Office hours: the final mixture of one-site and two-site inhibitors

Lecturer: Take a model of acetylacetone on SiO₂ in which each molecule binds irreversibly, either to one surface site or to two. Let s be the empty fraction of all sites. Per site and unit time there are k₁s one-site events and k₂s² two-site events, with r = k₂/k₁ = 0.1. The square is the mean-field premise: the partner of an empty site is itself empty with probability s. Both rate constants are proportional to the inhibitor pressure. The surface starts empty and the exposure runs to saturation.

Here is the question. Let θ₁ be the final number of one-site molecules per site. How does θ₁ respond, in sign and size, to each of these changes, made one at a time?

(a) The pressure is doubled.
(b) k₂ is doubled at fixed k₁.
(c) Before the exposure, inert species block sites at random, so that s starts at 0.5.
(d) The temperature is raised from an assumed 450 K, where r = 0.1, to 500 K. The activation energy of k₂ is assumed to exceed that of k₁ by ΔE = 0.1 eV, and the ratio of their prefactors is assumed constant.

Student: I need θ₁ first. Is the loss of empty sites k₁s + k₂s²?

Lecturer: No. k₂s² counts events, and each two-site event removes two sites:

ds/dt = −k₁s − 2k₂s²

One-site molecules accumulate at the rate k₁s. Dividing that rate by ds/dt removes time:

dθ₁/ds = −1/(1 + 2rs)

Student: Does s really reach zero? Two-site binding needs pairs.

Lecturer: One-site binding does not. Since ds/dt ≤ −k₁s, s stays at or below exp(−k₁t) and tends to zero. Integrating from s = 1 down to s = 0 gives

θ₁ = ∫₀¹ ds/(1 + 2rs) = ln(1 + 2r)/(2r) = (k₁/(2k₂)) ln(1 + 2k₂/k₁)

For r = 0.1 this is θ₁ = 0.912. The other sites, a fraction 1 − θ₁, hold (1 − θ₁)/2 two-site molecules per site. The one-site share of all bound molecules is therefore 2θ₁/(1 + θ₁) = 0.954.

Student: You asked for predictions before calculation. How do I guess a size without the logarithm?

Lecturer: Read θ₁ as the mean of 1/(1 + 2rs) over s from 0 to 1. Evaluating the integrand at the midpoint s = 1/2 gives the estimate θ₁ ≈ 1/(1 + r). The integrand is convex in s, so this estimate lies below the true mean. Here it gives 0.909.

(a) Pressure doubled

Student: Two-site binding goes as s², so shouldn't more pressure favour it?

Lecturer: The square belongs to the empty fraction, not to the pressure. Both rate constants double, r stays the same, and the path from s = 1 to s = 0 yields the same mixture. Prediction: no change in θ₁.

Student: Then what does the pressure do?

Lecturer: It sets the pace. Integrating ds/dt gives the time to reach an empty fraction s:

k₁t = ln[(1 + 2rs)/(s(1 + 2r))]

For s = 0.01 the right side is 4.42. It depends on r and s alone, so doubling k₁ halves t. The calculation for θ₁ returns 0.912 again.

(b) k₂ doubled

Student: Now r is 0.2. The integrand drops at every s > 0, so θ₁ falls. The midpoint estimate goes from 0.909 to 0.833, a fall of 0.0758.

Lecturer: The sign is right. The formula gives θ₁ = 0.841, a fall of 0.0704, somewhat less than your estimate.

Doubling k₂ at fixed k₁ moves r from 0.1 to 0.2, the two vertical lines in this plot of θ₁ against r for a surface that starts empty. Both the formula and the midpoint estimate fall as r grows. They nearly coincide at small r, and the estimate lies visibly below the formula by r = 1.

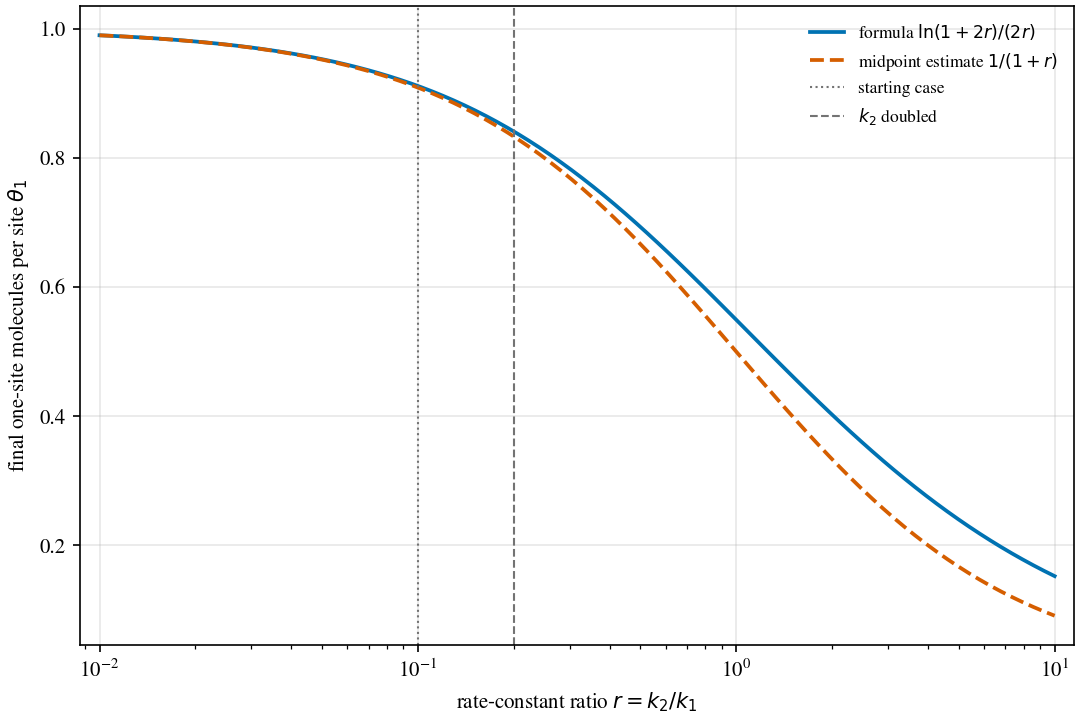

Student: But I doubled the two-site rate constant. Shouldn't the sites held by two-site molecules double too?

Lecturer: Write their fraction as an integral:

1 − θ₁ = ∫₀¹ 2rs/(1 + 2rs) ds

Doubling r doubles the numerator, but it also raises the denominator. The fraction must grow by a factor below 2. It goes from 0.0884 to 0.159, a factor of 1.80.

(c) Sites blocked beforehand

Student: Half the sites are gone, so half the one-site molecules are gone. Surely that one is simple?

Lecturer: Which half of the integral did you lose?

Student: The part from s = 0.5 to s = 1. There the integrand is smaller than in the part that remains. So θ₁ falls, but to more than half its old value.

Lecturer: That is the sign and a bound on the size. For an initial empty fraction s₀, still counting per original site,

θ₁ = ∫₀^s₀ ds/(1 + 2rs) = ln(1 + 2rs₀)/(2r)

The midpoint is now s₀/2, which gives the estimate s₀/(1 + rs₀) = 0.476. The formula gives 0.477, which is 0.523 of the unblocked value.

Student: So blocking lowers the one-site population. Does it also lower the one-site share of the molecules?

Lecturer: It raises it. The inhibitor fills s₀ sites per original site, so there are (s₀ − θ₁)/2 two-site molecules, and the share is 2θ₁/(s₀ + θ₁) = 0.976, against 0.954 before. The fraction of filled sites held by one-site molecules is

θ₁/s₀ = ln(1 + 2rs₀)/(2rs₀)

This is the original result with r replaced by rs₀. Blocking half the sites changes the mixture exactly as halving k₂ would.

(d) Temperature raised

Student: Heating changes both rate constants. By the argument in (a), shouldn't the mixture stay put?

Lecturer: The argument in (a) needs both rate constants to change by the same factor. Here k₂ has the larger activation energy, so r = k₂/k₁ rises on heating and θ₁ falls. With T₀ the initial and T the final temperature,

r(T) = r(T₀) exp[(ΔE/k_B)(1/T₀ − 1/T)]

Student: That multiplies r by 1.29, to 0.129. The midpoint estimate then falls by 0.0237.

Lecturer: The formula gives θ₁ = 0.889, a fall of 0.0223. If ΔE had the opposite sign, r would fall on heating and θ₁ would rise.

Student: Let me collect the answers, with θ₁ per original site and the share counted among bound inhibitor molecules.

Starting case: θ₁ = 0.912, one-site share 0.954
(a) Pressure doubled: θ₁ = 0.912, one-site share 0.954
(b) k₂ doubled: θ₁ = 0.841, one-site share 0.914
(c) Sites blocked: θ₁ = 0.477, one-site share 0.976
(d) Temperature raised: θ₁ = 0.889, one-site share 0.941

Lecturer: Cases (b) and (d) act through r. Case (c) acts through the starting point s₀, which is why its population and its share move in opposite directions. Case (a) changes neither r nor s₀, so the final mixture stays the same.